# How does the incubation deficit of a copper field respond when SPS, surface preparation or drive is changed?

**Question**

I model the flat copper field around damascene trenches in a bath with 50 µmol/L SPS. The surface starts without accelerator, and the accelerated fraction $\theta$ of its area obeys

$$\frac{d\theta}{dt}=K(1-\theta),\qquad \theta(0)=0,\qquad K=kC,$$

where $C$ is the SPS concentration, held constant at the surface. The growth speed is $V=v_0+v_1\theta$ with constant $v_0,v_1>0$.

My parameters are assumed: $k=$ 0.4 m³ mol⁻¹ s⁻¹, $v_0=$ 0.5 nm/s and $v_1=$ 4.5 nm/s. I plate for 60 s.

The deposit lags behind that of a surface which is fully accelerated from the start. In which direction, and by how much, does this deficit change if I

1. double or halve the SPS concentration,
2. load the surface with some accelerator before plating,
3. drive the deposition harder,
4. weaken the suppression, so that $v_0$ rises?

**Answer**

## The quantity that responds

Let $h(t)$ be your deposit thickness and $V_\infty=v_0+v_1$ the fully accelerated speed. Define the deficit as

$$D(t)=V_\infty t-h(t).$$

It is positive when your deposit is the thinner one. The reference surface has $\theta=1$ from $t=0$ and the same $v_0$ and $v_1$ as yours, so a change of either speed also changes the reference.

At each moment your surface grows more slowly than the reference by $v_1(1-\theta)$. Therefore

$$D(t)=v_1\int_0^t(1-\theta)\,dt'.$$

The deficit is thus a speed penalty multiplied by an effective unaccelerated time. Each prediction below follows from asking which of these two factors has changed.

The rate equation gives $1-\theta=e^{-Kt}$, and integration gives

$$D(t)=\frac{v_1}{K}\left(1-e^{-Kt}\right),\qquad h(t)=(v_0+v_1)t-\frac{v_1}{K}\left(1-e^{-Kt}\right).$$

For $Kt\to\infty$ the deficit tends to

$$D_\infty=\frac{v_1}{K}.$$

In the same limit $h$ approaches the line $V_\infty(t-t_d)$, with the delay

$$t_d=\frac{D_\infty}{V_\infty}=\frac{v_1}{K(v_0+v_1)}.$$

Your parameters give $K=$ 0.0200 s⁻¹, $D_\infty=$ 225 nm and $t_d=$ 45 s. After 60 s the deficit is 157 nm and the deposit is 143 nm thick.

## Change 1: more or less SPS

**Reasoning.** Doubling $C$ doubles $K$. The unaccelerated fraction then decays twice as fast, and the area under its full decay curve is halved. The speed penalty $v_1$ stays the same, so the long-time deficit is halved. Halving $C$ doubles it.

The two changes are therefore unequal in size: doubling removes $D_\infty/2$, while halving adds $D_\infty$.

**Calculation.** At 100 µmol/L the long-time deficit is 112 nm. At 25 µmol/L it is 450 nm.

A finite plating time weakens the response, because both surfaces start with $\theta=0$ and initially lose thickness at the same rate $v_1$. The thickness gained by doubling the concentration is

$$D_K(t)-D_{2K}(t)=\frac{v_1}{K}\left[(1-e^{-Kt})-\frac{1-e^{-2Kt}}{2}\right]=\frac{v_1}{2K}\left(1-e^{-Kt}\right)^2.$$

For $Kt\ll1$ this becomes $v_1Kt^2/2$. The gain starts quadratically in time and approaches $D_\infty/2$ later. After 60 s it is 54.9 nm, compared with the long-time value of 112 nm.

For a small drift in concentration, the relative response is

$$\frac{C}{D}\frac{\partial D}{\partial C}=-1+\frac{Kt}{e^{Kt}-1}.$$

Since $e^{Kt}-1>Kt$ for $t>0$, this is negative: more SPS reduces the deficit. At 60 s its value is −0.483, so a concentration rise of one percent changes the deficit by about −0.483 percent.

If you plate to a fixed thickness $H$ instead of for a fixed time, the gain appears as time saved. The plating time solves $h(t)=H$. For $H=$ 1000 nm, it falls from 245 s to 222 s when the SPS concentration is doubled. The saving is 22.2 s, and the long-time estimate $t_d/2$ gives 22.5 s.

## Change 2: accelerator on the surface before plating

**Reasoning.** Suppose a pretreatment leaves the coverage $\theta_0$, with $0<\theta_0<1$, and the bath is unchanged. The decay constant remains $K$, but the unaccelerated fraction starts at $1-\theta_0$ instead of 1. Its whole decay curve is scaled down by that factor, and so is the deficit at every time $t>0$.

**Calculation.** With the new initial condition,

$$1-\theta=(1-\theta_0)e^{-Kt},\qquad D(t)=(1-\theta_0)\frac{v_1}{K}\left(1-e^{-Kt}\right).$$

For an assumed $\theta_0=$ 0.3, the long-time deficit falls to 158 nm. After 60 s the pretreatment has gained 47.2 nm of thickness.

This gain starts linearly in time, as $\theta_0v_1t$, whereas the gain from doubled SPS starts quadratically. The pretreatment therefore leads at first. It keeps its lead as long as

$$\theta_0\left(1-e^{-Kt}\right)>\frac12\left(1-e^{-Kt}\right)^2,
\qquad\text{that is}\qquad 1-e^{-Kt}<2\theta_0.$$

For $\theta_0<1/2$ the two gains are equal at

$$t_\times=-\frac{\ln(1-2\theta_0)}{K}.$$

Here $t_\times=$ 45.8 s. Your plating time is longer, so doubling the SPS gives the larger gain at its end. For $\theta_0\ge1/2$ the inequality holds at every finite $t>0$, and the pretreatment stays ahead.

Doubling the SPS concentration is compared with the pretreatment in the figure, which plots the thickness each gains over your original process against plating time, for an original concentration of 50 µmol/L, $\theta_0=$ 0.3, $k=$ 0.4 m³ mol⁻¹ s⁻¹ and $v_1=$ 4.5 nm/s. The pretreatment curve rises at once, while the curve for doubled SPS starts flat, crosses it at $t_\times$ and then pulls ahead.

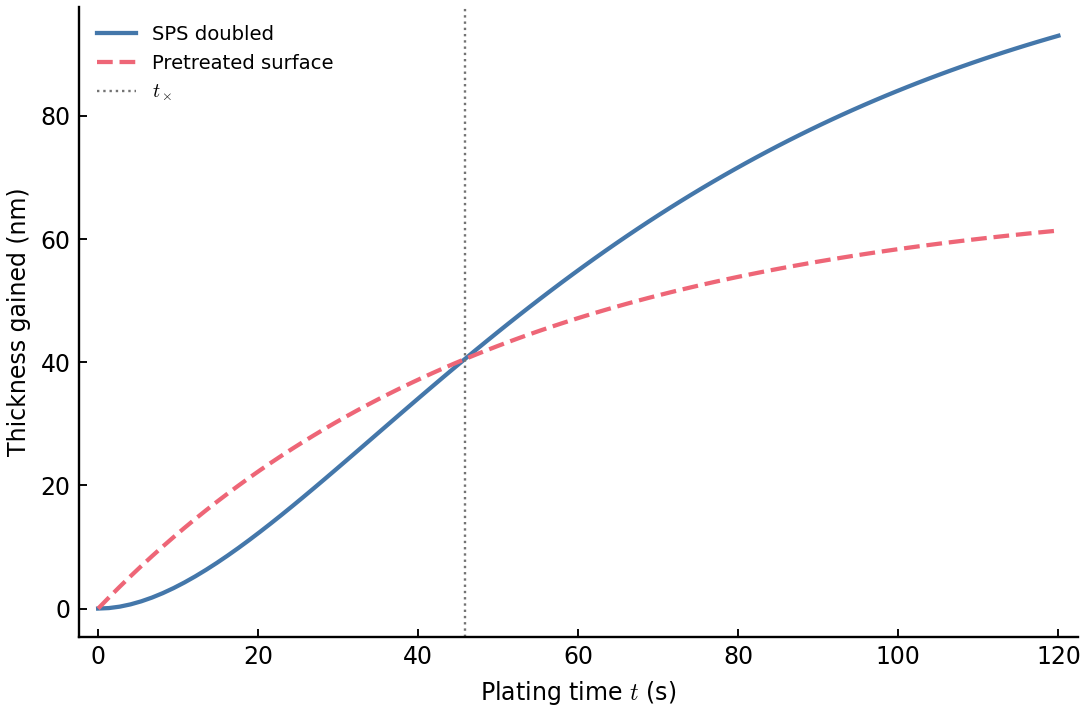

## Change 3: a harder drive

**Reasoning.** Let the harder drive multiply both $v_0$ and $v_1$ by $s>1$. If $K$ is unchanged, the surface remains unaccelerated for the same effective time, but each second of it now costs more thickness. The deficit grows by the factor $s$, even though the deposit itself also becomes thicker by that factor. The delay is unchanged because $s$ cancels from $D_\infty/V_\infty$.

If the drive also multiplies $K$ by $r$, the long-time effective unaccelerated time is divided by $r$. The two effects then combine to

$$D_\infty\to\frac{s}{r}D_\infty,\qquad t_d\to\frac{t_d}{r}.$$

The long-time deficit rises for $r<s$ and falls for $r>s$. The delay falls whenever $r>1$.

**Calculation.** Take assumed factors $s=$ 1.5 and $r=$ 1.2. The long-time deficit rises to 281 nm, while the delay falls to 37.5 s. Thickness lost and time lost thus respond with opposite signs.

After 60 s the deposit is 235 nm thick. This is more than $s$ times the original thickness, because the larger $K$ also raises the coverage at each time $t>0$.

## Change 4: weaker suppression

**Reasoning.** The response depends on what is held fixed as $v_0$ rises.

- **Fixed $v_1$:** your surface and the reference both speed up by the same amount. Their difference, and hence the deficit, is unchanged.
- **Fixed $V_\infty$:** the reference keeps its speed, while the unaccelerated areas grow faster. The penalty $v_1=V_\infty-v_0$ shrinks, and the deficit shrinks in proportion.

**Calculation.** Raise $v_0$ to an assumed 1.5 nm/s. With $v_1$ fixed, the long-time deficit stays at 225 nm, but the delay falls to 37.5 s because $V_\infty$ has increased. With $V_\infty$ fixed, $v_1$ becomes 3.50 nm/s and the long-time deficit falls to 175 nm.

The fixed-$v_1$ case still gives the thicker deposit at equal time, since its speed exceeds that of the fixed-$V_\infty$ case by $(v_0'-v_0)\theta$, where $v_0'$ is the raised value. An unchanged deficit therefore does not mean an unchanged thickness.

## The responses side by side

The columns $D$ and $h$ refer to a plating time of 60 s.

| Change | $D_\infty$ (nm) | $D$ (nm) | $h$ (nm) | $t_d$ (s) |
|---|---:|---:|---:|---:|
| None | 225 | 157 | 143 | 45 |
| SPS doubled | 112 | 102 | 198 | 22.5 |
| SPS halved | 450 | 203 | 97.0 | 90 |
| Pretreated surface | 158 | 110 | 190 | 31.5 |
| Harder drive | 281 | 215 | 235 | 37.5 |
| Higher $v_0$, fixed $v_1$ | 225 | 157 | 203 | 37.5 |
| Higher $v_0$, fixed $V_\infty$ | 175 | 122 | 178 | 35 |

These values belong to the model with the assumed parameters. They rest on a planar surface, constant SPS concentration at that surface, no loss of adsorbed accelerator, and a growth speed linear in $\theta$.

Under these premises, more SPS and a pretreatment reduce the deficit by shortening the effective unaccelerated time. A harder drive raises the speed penalty and can increase the deficit even while it shortens the delay. A higher $v_0$ reduces the deficit when it narrows the gap between the unaccelerated and the accelerated speed.